# Remark on replacing each block by its largest part

The authors propose to simplify the bare, that is unscreened, structure constants of an fcc crystal by keeping one part of the matrix at each neighbour distance. They conclude that the band energies will hardly change. Their choice of part is sound, but the conclusion about energies does not follow from the figure.

For readers outside the field: a structure constant says how strongly the field of an s, p or d function on one site is felt by such a function on another. It depends on geometry alone, and the curves follow from closed formulas. Distances $d$ are in units of $w$, the radius of a sphere with the volume of one atom. The Frobenius norm is the root of the summed squares of all elements in a block.

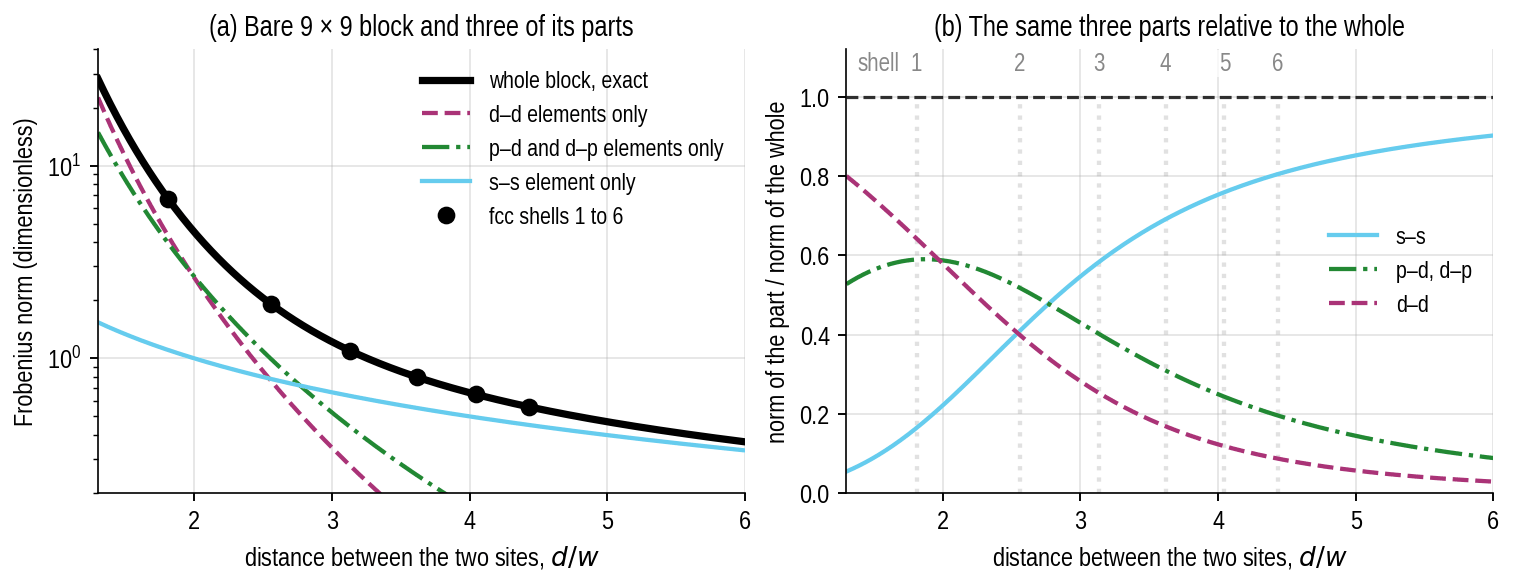

**Which part to keep.** There are three options, and each wins somewhere. Follow the uppermost coloured curve in panel (b) from one dotted line to the next. The lead changes hands twice, once between shells 1 and 2 and once between shells 2 and 3. This ranks only the plotted parts, so I also calculated the missing ones: s–p and s–d, each with its transpose, and p–p. None overtakes the leader at any of the six shells. The closest is p–p at shell 2: its norm, $\sqrt{216}/d^3$, is 0.46 of the whole, against 0.52 for p–d. The d–d part is therefore the best single choice for the nearest neighbours, p–d for the second shell, and s–s for every later shell drawn.

**What is lost.** The parts share no elements, so their squares add, not their norms. If the part kept has the share $x$, the discarded remainder has the share

$$\sqrt{1-x^2}.$$

At shell 6 the s–s curve stands at about 0.8. The remainder is then 0.6 of the whole, not 0.2. This is the most favourable of the six shells. Put the leading value at shell 2 into the same formula, and more than four fifths of the norm is missing.

**Where it went.** At shell 6 the green and magenta curves are too low to account for a remainder of 0.6: together, added in squares, they supply only about 0.2. Most of it lies in the parts that are not plotted. An element between angular momenta $l$ and $l'$ falls as $d^{-(l+l'+1)}$, so s–p falls only as $1/d^2$, more slowly than either p–d or d–d. Its norm, counting both s–p and p–s, is $\sqrt{24}/d^2$. At shell 6 ($d = 4.43\,w$) this gives 0.25, or about 0.45 of the whole block, more than twice the p–d share. The strongest competitor of s–s at long range is missing from the figure.

**Why the energies remain open.** A large discarded norm does not prove a large energy error, nor would a small one prove a small error. Two things intervene between a block and a band:

- *Number of neighbours.* The number of sites in a layer of fixed thickness grows roughly as $d^2$. For s–p this offsets the $1/d^2$ decay, so each further layer adds about as much to the sum of norms as the last.
- *Signs.* A norm has none. The s–p elements change sign between opposite neighbours, so they cancel in pairs at wave vector $\mathbf{k}=0$. At a general $\mathbf{k}$ the phase factors spoil this cancellation.

The first effect can make the discarded part matter more than panel (b) suggests, the second less. The figure cannot tell which prevails.

**What is needed.** I ask the authors for three additions:

1. Curves for the missing parts in both panels, so that the squares in panel (b) add up to one.
2. The lattice sums of the full and the reduced matrix, with their phase factors, at a set of $\mathbf{k}$-points that includes small non-zero ones. The long-range sums must be converged, for instance by an Ewald method, since a plain cut-off would add an error of its own.
3. Band energies from both matrices for at least one real fcc metal. These need the atomic potential, which does not enter the figure at all.

If the energies in the third test agree to the accuracy the authors require, the simplification is justified for that metal, whatever the norms say. Until then, the text should claim only that the leading part of the block changes from d–d through p–d to s–s as the sites move apart.